**Polarisation mixing by the off-diagonal self-energy**

Two phonon modes of the same symmetry are coupled by anharmonicity through the off-diagonal element of their self-energy. This section derives the equation for the poles of the coupled modes, shows how the real and imaginary parts of the coupling act on frequencies and widths, and shows how a change of basis turns one kind of coupling into the other.

**1. Premises and conventions**

The crystal is in thermal equilibrium without a magnetic field, and its nuclei move in a real potential. Two optical modes at zero wavevector have real mass-weighted normal coordinates Q₁, Q₂ and harmonic frequencies ω₁, ω₂ > 0. Write

Q_j = √(ħ/2ω_j) A_j, A_j = a_j + a_j†.

The retarded Green function is the 2 × 2 matrix

G_ij(t) = −i θ(t) ⟨[A_i(t), A_j(0)]⟩, G_ij(ω) = ∫ dt e^{iωt} G_ij(t),

with ω approaching the real axis from above. The crystal is taken large enough for its excitation spectrum to be continuous before this limit is taken.

For harmonic motion A_j(t) = a_j e^{−iω_j t} + a_j† e^{iω_j t}, so [A_j(t), A_j(0)] = −2i sin ω_j t. The Fourier integral gives

G⁰_ij(ω) = δ_ij 2ω_j/(ω² − ω_j²).

The self-energy Σ is defined by the Dyson equation

G⁻¹ = (G⁰)⁻¹ − Σ. (1)

Since G is the block belonging to the two chosen modes, the influence of all other modes is contained in Σ. Frequencies at which G is singular are excluded from this definition. On the real axis we write Σ_ij = Δ_ij − iΓ_ij, where Δ and Γ are the Hermitian part and minus the anti-Hermitian part; section 3 shows that both are real.

**2. The pole equation**

Equation (1) reads, element by element,

(G⁻¹)_ij = δ_ij (ω² − ω_i²)/(2ω_i) − Σ_ij.

Multiply element ij by 2√(ω_i ω_j). This gives

2√(ω_i ω_j) (G⁻¹)_ij = ω² δ_ij − W_ij, W_ij = ω_i² δ_ij + 2√(ω_i ω_j) Σ_ij. (2)

The multiplication is a product with diag(√(2ω₁), √(2ω₂)) from each side, so the determinant acquires the factor 4ω₁ω₂. The inverse of G⁻¹ is its adjugate divided by its determinant. For Σ₁₂ ≠ 0 the adjugate does not vanish, and G has a pole where the determinant is zero:

(ω² − ω₁² − 2ω₁Σ₁₁)(ω² − ω₂² − 2ω₂Σ₂₂) = 4ω₁ω₂ Σ₁₂Σ₂₁. (3)

Here Σ is continued from the upper half-plane to the complex frequency of the pole. A pole at ω = Ω − iΓ contributes a motion e^{−iΩt} e^{−Γt}. Throughout, "width" means this amplitude decay rate Γ.

**3. What symmetry and equilibrium require of Σ₁₂**

*Point-group symmetry.* Let a symmetry operation g multiply A_j by the character χ_j(g) = ±1 of a one-dimensional real representation. Since g leaves the Hamiltonian and the thermal average unchanged, G₁₂ = χ₁(g)χ₂(g)G₁₂. If the representations differ, some g has χ₁χ₂ = −1, and G₁₂ and hence Σ₁₂ vanish. For two A₁ modes every character is 1, and the coupling is allowed.

*Reciprocity.* Let |m⟩ be the energy eigenstates with energies E_m and thermal probabilities p_m, and let ω_nm = (E_n − E_m)/ħ. Inserting a complete set of states into the commutator and exchanging m and n in its second term gives

G_ij(ω) = Σ_mn (p_m − p_n) ⟨m|A_i|n⟩⟨n|A_j|m⟩ / (ω − ω_nm + i0),

where Σ_mn denotes a sum over states. The Hamiltonian is real in the position representation, so its eigenfunctions can be chosen real. The matrix elements of the coordinates A_i are then real and symmetric in m and n. Therefore G₁₂ = G₂₁, and by (1) Σ₁₂ = Σ₂₁. The matrices Δ and Γ are thus real and symmetric.

*Positivity.* Write G = X − iY with X and Y real symmetric. From 1/(u + i0) = P(1/u) − iπδ(u),

Y_ij = π Σ_mn (p_m − p_n) ⟨m|A_i|n⟩⟨m|A_j|n⟩ δ(ω − ω_nm).

For ω > 0 the contributing terms have E_n > E_m, hence p_m > p_n. Each term is a non-negative factor times a matrix of the form u_i u_j, so Y is positive semidefinite. On the real axis (G⁰)⁻¹ is real. Equation (1) then gives

Γ = [G⁻¹ − (G⁻¹)†]/(2i) = G⁻¹ Y (G⁻¹)†,

where the last step follows from G⁻¹(G† − G)(G⁻¹)† = G⁻¹ − (G⁻¹)†. Thus Γ is positive semidefinite, and

Γ₁₂² ≤ Γ₁₁Γ₂₂. (4)

A damping coupling therefore requires damping of both modes.

**4. Reduction to a constant matrix**

We now assume that Σ can be replaced by a constant, its value at ω̄ = √(ω₁ω₂), over the frequency window containing both poles. Then W is constant, and the poles are the square roots, with positive real part, of its eigenvalues λ.

To read off frequencies and widths directly, define

M = (ω̄² 1 + W)/(2ω̄). (5)

Its eigenvalues are μ = (ω̄² + λ)/(2ω̄). With λ = ω²,

μ − ω = (ω − ω̄)²/(2ω̄). (6)

The eigenvalues of M are therefore the poles to first order in ω − ω̄. The statements about frequencies and widths in sections 5 and 6 are made to this order; the table in section 7 gives the poles of (3) for constant Σ without this expansion. From (2) and (5),

M₁₁ = E₁ − iΓ₁, M₂₂ = E₂ − iΓ₂, M₁₂ = M₂₁ = V − iη,

E_j = (ω̄² + ω_j² + 2ω_jΔ_jj)/(2ω̄), Γ_j = ω_jΓ_jj/ω̄, V = Δ₁₂, η = Γ₁₂.

The choice of ω̄ as the geometric mean makes M₁₂ equal to Σ₁₂. We call V the spring coupling and η the damping coupling. Introduce the means and half-differences

E = (E₁ + E₂)/2, Γ̄ = (Γ₁ + Γ₂)/2, δ = (E₁ − E₂)/2, γ = (Γ₁ − Γ₂)/2.

The characteristic equation of M is (μ − E + iΓ̄)² = (δ − iγ)² + (V − iη)². Write its roots as μ = E − iΓ̄ ± (x − iy) with x ≥ 0. Separating real and imaginary parts gives

x² − y² = D, D = δ² + V² − γ² − η²,
xy = C, C = δγ + Vη.

Since (x² + y²)² = D² + 4C², it follows that

x² = (N + D)/2, y² = (N − D)/2, N = √(D² + 4C²). (7)

The two frequencies are E ± x and the corresponding widths are Γ̄ ± y. At fixed C and for N > 0,

∂x²/∂D = (1 + D/N)/2 ≥ 0, ∂y²/∂D = −(1 − D/N)/2 ≤ 0. (8)

Increasing D thus never reduces the frequency separation and never increases the width difference. Without coupling, x = |δ| and |y| = |γ|.

**5. Spring coupling and damping coupling**

*Real Σ₁₂ (η = 0).* Now C = δγ does not depend on V, while D grows as V². By (8),

x ≥ |δ|, |y| ≤ |γ|.

The levels repel, and the widths move towards their mean. For D > 0, equation (7) gives x² ≥ D and hence |y| = |C|/x ≤ |C|/√D. As |V| increases without bound, both widths tend to Γ̄.

At coincident diagonal frequencies, δ = 0, there are two regimes. For |V| > |γ| the frequencies are E ± √(V² − γ²) and both widths equal Γ̄. For |V| < |γ| the frequencies coincide and the widths are Γ̄ ± √(γ² − V²). Spring coupling must therefore exceed half the width difference before it splits coincident levels.

*Imaginary Σ₁₂ (V = 0).* Again C = δγ is fixed, but D falls as η² grows. Hence

x ≤ |δ|, |y| ≥ |γ|.

The frequencies attract, and the widths move apart. The narrower mode has width Γ̄ − |y| ≤ Γ̄ − |γ|, which is the smaller of Γ₁ and Γ₂. For δγ ≠ 0 and η ≠ 0 the inequality is strict, because then |D| < N in (8). For γ = 0 the widths remain equal until |η| exceeds |δ|.

Narrowing cannot lead to growth. Let v be an eigenvector of M with eigenvalue μ. Since the real and imaginary parts of M are real symmetric matrices, the imaginary part of v†Mv = μ v†v shows that the width is the average of the damping matrix in the state v. It therefore lies between the eigenvalues Γ̄ ± √(γ² + η²) of that matrix, and both are non-negative by (4). In the limiting case δ = 0, η² = Γ₁Γ₂, the identity Γ̄² = γ² + Γ₁Γ₂ gives one mode of zero width and one of width Γ₁ + Γ₂.

**6. Rotation of basis**

Replace Q₁, Q₂ by

Q₁′ = Q₁ cos θ + Q₂ sin θ, Q₂′ = −Q₁ sin θ + Q₂ cos θ.

By (2), the inverse response matrix of the coordinates Q is (ω² 1 − W)/ħ. The rotation leaves the unit matrix unchanged and takes W to RWRᵀ, and by (5) it takes M to RMRᵀ. The poles do not change. Multiplying out the matrices gives

δ′ = δ cos 2θ + V sin 2θ, V′ = V cos 2θ − δ sin 2θ,
γ′ = γ cos 2θ + η sin 2θ, η′ = η cos 2θ − γ sin 2θ. (9)

The pairs (δ, V) and (γ, η) turn through the same angle 2θ, as two vectors in a plane. For ρ = √(δ² + V²) > 0, choose cos 2θ = δ/ρ and sin 2θ = V/ρ. Then

δ′ = ρ, V′ = 0, γ′ = (δγ + Vη)/ρ, η′ = (δη − Vγ)/ρ. (10)

If the original coupling was purely real, η = 0, it has become purely imaginary:

V′ = 0, η′ = −Vγ/ρ. (11)

A spring coupling between unequally damped modes is thus the same physical system as a damping coupling between rotated modes. Conversely, for τ = √(γ² + η²) > 0 the choice cos 2θ = γ/τ, sin 2θ = η/τ removes the damping coupling. Starting from V = 0 it leaves the spring coupling V′ = −δη/τ.

The combination J = δη − Vγ, the cross product of the two vectors, is unchanged by (9). If some rotation removes both couplings, J = 0. Conversely, if J = 0 and ρ > 0, the rotation (10) removes both. If ρ = 0, the spring part is a multiple of the unit matrix, and diagonalising the damping matrix decouples the modes. Therefore J ≠ 0 is the basis-independent condition for mixing that no fixed rotation can remove.

The descriptions as repulsion and attraction are also reconciled. For η = 0, the result of section 5 in the original basis gives x ≥ |δ|. The same result in the rotated basis, where the coupling is imaginary, gives x ≤ ρ. Hence

|δ| ≤ x ≤ √(δ² + V²). (12)

The levels repel relative to the original diagonal frequencies and attract relative to the rotated ones.

**7. Numerical illustration: two A₁ modes near a structural transition**

Consider a model crystalline gate oxide of point group D₃, the crystal class of α-quartz, close to a structural transition. Two of its A₁ modes lie close in frequency, and mode 1 is softened by anharmonicity. All parameters are assumed values of the model. They are given as wavenumbers, that is, angular frequencies divided by 2πc; equation (3) keeps its form under this common scaling.

- Harmonic frequencies: ω₁ = 210 cm⁻¹ and ω₂ = 208 cm⁻¹.
- Diagonal self-energies: Δ₁₁ = −10 cm⁻¹, Γ₁₁ = 10 cm⁻¹, Δ₂₂ = 0, Γ₂₂ = 4 cm⁻¹.
- Coupling strength: g = 5 cm⁻¹, used once as Σ₁₂ = g and once as Σ₁₂ = −ig.

The second choice satisfies (4), since g² < Γ₁₁Γ₂₂. With constant Σ, equation (3) is quadratic in ω²:

ω² = (W₁₁ + W₂₂)/2 ± √[(W₁₁ − W₂₂)²/4 + 4ω₁ω₂Σ₁₂²].

Taking the square root with positive real part gives the following poles Ω − iΓ, all in cm⁻¹.

| Coupling | Lower Ω | Its Γ | Upper Ω | Its Γ |
|---|---|---|---|---|
| Σ₁₂ = 0 | 200.0 | 10.5 | 208.0 | 4.0 |
| Σ₁₂ = g | 197.9 | 9.6 | 210.0 | 5.0 |
| Σ₁₂ = −ig | 201.7 | 12.4 | 206.5 | 2.1 |

The real coupling increases the frequency separation from 8.0 to 12.2 cm⁻¹ and brings the widths closer together. The imaginary coupling of the same strength reduces the separation to 4.7 cm⁻¹ and narrows the upper mode from 4.0 to 2.1 cm⁻¹.

Real coupling drives the two pole frequencies apart as g grows, whereas imaginary coupling draws them together. The plot shows Ω for both choices of Σ₁₂, with the harmonic frequencies and diagonal self-energies fixed at the values listed above; the vertical line marks the coupling strength used in the table, g = 5 cm⁻¹.

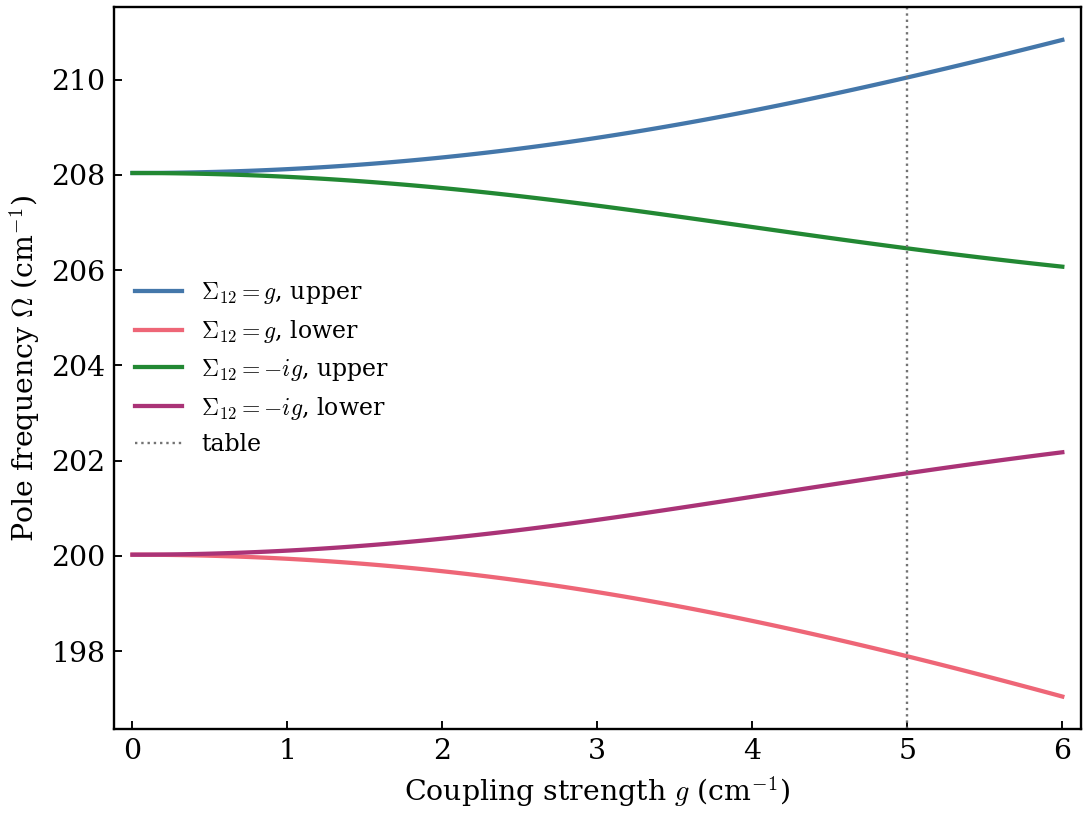

For the real coupling, the matrix M has δ = −4.02 cm⁻¹ and γ = 3.03 cm⁻¹. Rotation by θ = 64.4° gives V′ = 0 and, by (11), η′ = −2.36 cm⁻¹. The rotated diagonal frequencies are separated by 2ρ = 12.8 cm⁻¹, more than the 12.2 cm⁻¹ between the poles. The pair that repels in the original basis thus attracts in the rotated one, while its poles remain the same.